\section*{Suction and fill height from the bending of germanium fins}

Liquid in the gap between two fins pulls them towards each other. This page derives the tip deflection caused by a partly filled gap and then inverts it. From a set of deflections we infer the suction, the surface tension of a water--alcohol mixture and three unknown fill heights, each with its error.

\subsection*{Model and conventions}

Two equal, long fins of height $H$ and width $W$ stand on a rigid base with a gap $S$ between them. The coordinate $z$ runs upward from the base, and the deflection $w(z)$ counts positive towards the gap. Liquid wets the inner faces up to the contact line at $z=h$, and the outer faces are dry. The premises are these:
\begin{itemize}
\item Each fin is a linear elastic thin plate, clamped at the base, free at the tip and unstrained along its length. Forces and moments are taken per unit length.
\item The liquid pressure is uniform and lies below the gas pressure by the suction $p>0$.
\item The contact angle is assumed to be zero, so surface tension pulls along the wall. The model retains the forces normal to the wall and no others.
\item For $h>S/2$ the meniscus is a half cylinder clear of the floor, and the Young--Laplace law gives $p=2\gamma/S$, with $\gamma$ the surface tension.
\item Composition and temperature are fixed, and $w\ll S$. We evaluate $p$ for the undeformed gap, so it is the same at every $h$.
\end{itemize}

The fins rise along $[001]$ and run along $[110]$, with $x$ across their width. Rotating the cubic stiffness tensor to these axes gives the stresses $\tau_{xx}=\hat C\epsilon_{xx}+C_{12}\epsilon_{zz}$ and $\tau_{zz}=C_{12}\epsilon_{xx}+C_{11}\epsilon_{zz}$ in terms of the strains, where $\hat C=(C_{11}+C_{12})/2+C_{44}$. The thin-plate condition $\tau_{xx}=0$ eliminates $\epsilon_{xx}$ and leaves $\tau_{zz}=E'\epsilon_{zz}$. The modulus and the bending stiffness are
\begin{equation}
E'=C_{11}-\frac{C_{12}^2}{\hat C},\qquad B=\frac{E'W^3}{12}.
\end{equation}
The compiled values for germanium (R{\aa}sander 2015), $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa, give $E'$ = 114 GPa.

\subsection*{The forward problem}

The bending moment at height $z$ comes from the load above it. For $z<h$,
\begin{equation}
Bw''(z)=\int_z^h p\,(s-z)\,ds=\frac{p\,(h-z)^2}{2},
\end{equation}
and $w''=0$ for $z>h$. With $w(0)=w'(0)=0$, the tip deflection $\delta=w(H)$ is
\begin{equation}
\delta=\int_0^h (H-z)\,w''(z)\,dz=\frac{p\,h^3(4H-h)}{24B}.
\label{eq:tip}
\end{equation}
Replacing $H$ by $h$ in the integral gives the deflection at the contact line, $w(h)=ph^4/(8B)$. The derivative
\begin{equation}
\frac{d\delta}{dh}=\frac{p\,h^2(3H-h)}{6B}
\end{equation}
is positive for $0<h\le H$. The deflection therefore rises monotonically with $h$, and at fixed $p$ the full gap is the worst case.

In terms of the fill fraction $u=h/H$, Eq.~\eqref{eq:tip} separates into an amplitude and a shape:
\begin{equation}
\delta=A\,F(u),\qquad A=\frac{pH^4}{8B},\qquad F(u)=\frac{u^3(4-u)}{3}.
\label{eq:shape}
\end{equation}
Since $F(1)=1$, the amplitude is the full-gap deflection. Suction and stiffness enter through their ratio, so deflections determine $p$ once $B$ is known from other data.

\subsection*{The data}

All readings were made up for this exercise and rounded as data are. The dimensions are $H$ = 300 $\pm$ 2 nm, $W$ = 30.0 $\pm$ 0.5 nm and $S$ = 100 $\pm$ 2 nm. Five deflections belong to known fill fractions:

\begin{center}
\begin{tabular}{lccccc}
\hline
$u_i$ & 0.40 & 0.55 & 0.70 & 0.85 & 1.00 \\
$\delta_i$ (nm) & 0.21 & 0.38 & 0.87 & 1.39 & 2.24 \\
\hline
\end{tabular}
\end{center}

Three further states of the same fins, labelled a, b and c, have unknown fill heights and deflections of 0.12, 0.62 and 1.75 nm. Every deflection has the standard deviation $\sigma$ = 0.05 nm. All stated errors are independent standard deviations, and we propagate them to first order. The five fill fractions and the elastic constants are treated as free of error.

The task is to find $p$, $\gamma$ and the three heights.

\subsection*{Step 1: the amplitude}

Write $F_i=F(u_i)$ and minimise $\chi^2=\sum_i(\delta_i-AF_i)^2/\sigma^2$. Setting the derivative with respect to $A$ to zero gives
\begin{equation}
A=\frac{1}{Q}\sum_i F_i\,\delta_i,\qquad Q=\sum_i F_i^2.
\label{eq:fit}
\end{equation}
An error in reading $i$ reaches $A$ with the factor $F_i/Q$. Adding the variances,
\begin{equation}
\sigma_A^2=\sum_i\frac{F_i^2}{Q^2}\,\sigma^2=\frac{\sigma^2}{Q}.
\end{equation}
The data give $Q$ = 1.60 and $A$ = 2.22 $\pm$ 0.04 nm. The minimum is $\chi^2$ = 2.69, below the expectation value of 4 for four degrees of freedom, so the readings are consistent with the shape $F$. The full-gap reading carries 62\% of the weight $Q$.

\subsection*{Step 2: suction and surface tension}

Solving Eq.~\eqref{eq:shape} for $p$ and using the Young--Laplace law gives
\begin{equation}
p=\frac{2E'W^3A}{3H^4},\qquad \gamma=\frac{pS}{2}.
\end{equation}
The logarithmic differential is $dp/p=dA/A+3\,dW/W-4\,dH/H$. The fit used fill fractions, so the error of $A$ is independent of the errors of the dimensions, and
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_p}{p}\right)^2&=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{3\sigma_W}{W}\right)^2+\left(\frac{4\sigma_H}{H}\right)^2,\\
\left(\frac{\sigma_\gamma}{\gamma}\right)^2&=\left(\frac{\sigma_p}{p}\right)^2+\left(\frac{\sigma_S}{S}\right)^2.
\end{aligned}
\end{equation}
The results are $p$ = 0.563 $\pm$ 0.033 MPa and $\gamma$ = 28.2 $\pm$ 1.8 mN/m. Both belong to the model with its assumed contact angle.

Before squaring, the contributions to the relative error of $\gamma$ are 1.8\% from the amplitude, 5.0\% from the width, 2.7\% from the height and 2.0\% from the gap. The width supplies more than half of the variance. Error-free deflections would lower the total from 6.3\% to 6.0\%, whereas an error-free width would lower it to 3.8\%.

\subsection*{Step 3: the unknown fill heights}

Because $F$ rises monotonically from 0 to 1, a reading with $0<\delta<A$ corresponds to a single root in $0<u<1$ of
\begin{equation}
u^3(4-u)=\frac{3\delta}{A}.
\end{equation}
With $A$ fitted on the same fins, this equation contains none of $E'$, $W$, $S$ and $\gamma$. The width error thus does not reach the heights.

Differentiating $\delta=AF(u)$ gives
\begin{equation}
du=\frac{d\delta-F\,dA}{AF'},\qquad F'(u)=\frac{4u^2(3-u)}{3}.
\end{equation}
The three readings were not used in Eq.~\eqref{eq:fit}, so their errors are independent of that of $A$. With $h=uH$,
\begin{equation}
\sigma_u^2=\frac{\sigma^2+F^2\sigma_A^2}{(AF')^2},\qquad \sigma_h^2=H^2\sigma_u^2+u^2\sigma_H^2.
\end{equation}

\begin{center}
\begin{tabular}{cccccc}
\hline
State & $\delta$ (nm) & $u$ & $\sigma_u$ & $h$ (nm) & $\sigma_h$ (nm) \\
\hline
a & 0.12 & 0.354 & 0.051 & 106 & 15 \\
b & 0.62 & 0.629 & 0.018 & 189 & 5.7 \\
c & 1.75 & 0.915 & 0.011 & 275 & 3.9 \\
\hline
\end{tabular}
\end{center}

All three heights exceed $S/2$, as the meniscus premise requires. The shared amplitude correlates two different states $j$ and $k$:
\begin{equation}
\mathrm{cov}(u_j,u_k)=\frac{F_jF_k\,\sigma_A^2}{A^2F'_jF'_k}.
\end{equation}
For b and c the correlation coefficient is 0.11.

The lowest fill has the largest error, because $F'\to4u^2$ at small $u$ and hence $\sigma_u\to\sigma/(4Au^2)$. Solving $AF(u)=\sigma$ shows that a fill below 79 nm moves the tip by less than one standard deviation.

Step 3 reads the fitted curve backwards, from a deflection to a height. The plot shows $\delta=AF(h/H)$ for $A$ = 2.22 nm and $H$ = 300 nm, with the five readings of known fill at $h=u_iH$ and the states a, b and c, which lie on the curve by construction. The curve is shallow at a and steep at c, so the same reading error $\sigma$ = 0.05 nm leaves the lowest height much less certain than the highest.

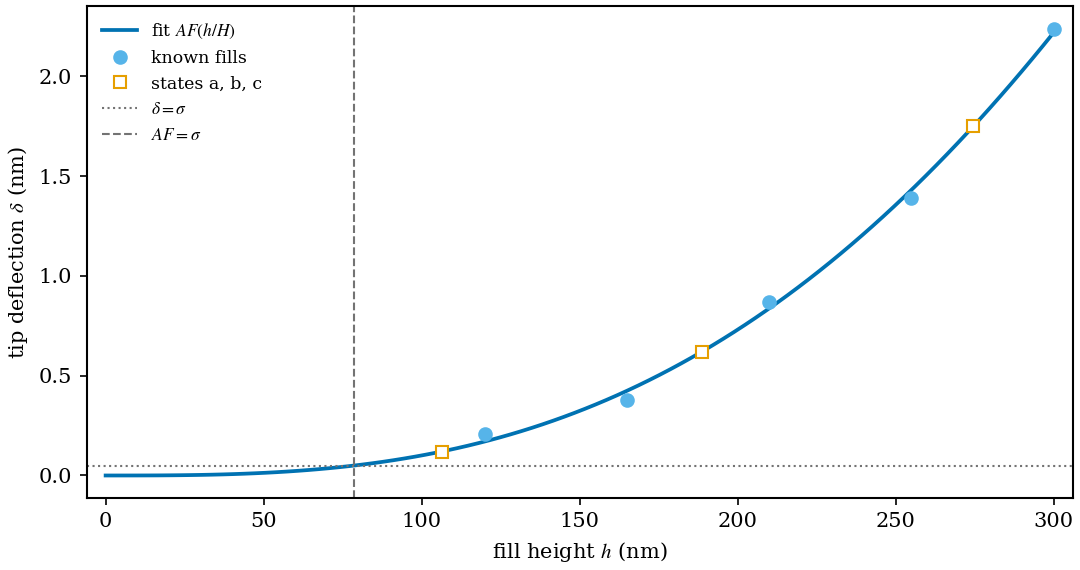

\subsection*{Step 4: the bias from gap narrowing}

The premise of constant suction can be relaxed to first order in $A/S$. At the contact line each fin has moved by $Au^4$, so the suction becomes $2\gamma/(S-2Au^4)$. The tilt of the wall enters through its cosine and contributes nothing at this order. If $A_0$ is the amplitude for the undeformed gap, the deflections are $\delta_i=A_0F_i(1+2Au_i^4/S)$, and Eq.~\eqref{eq:fit} returns
\begin{equation}
A=A_0(1+b),\qquad b=\frac{2A}{S}\,\frac{\sum_iF_i^2u_i^4}{Q}.
\end{equation}
Here $b$ = 3.5\%. Dividing by $1+b$ lowers the inferred surface tension from 28.2 to 27.2 mN/m, a shift smaller than its standard deviation of 1.8 mN/m.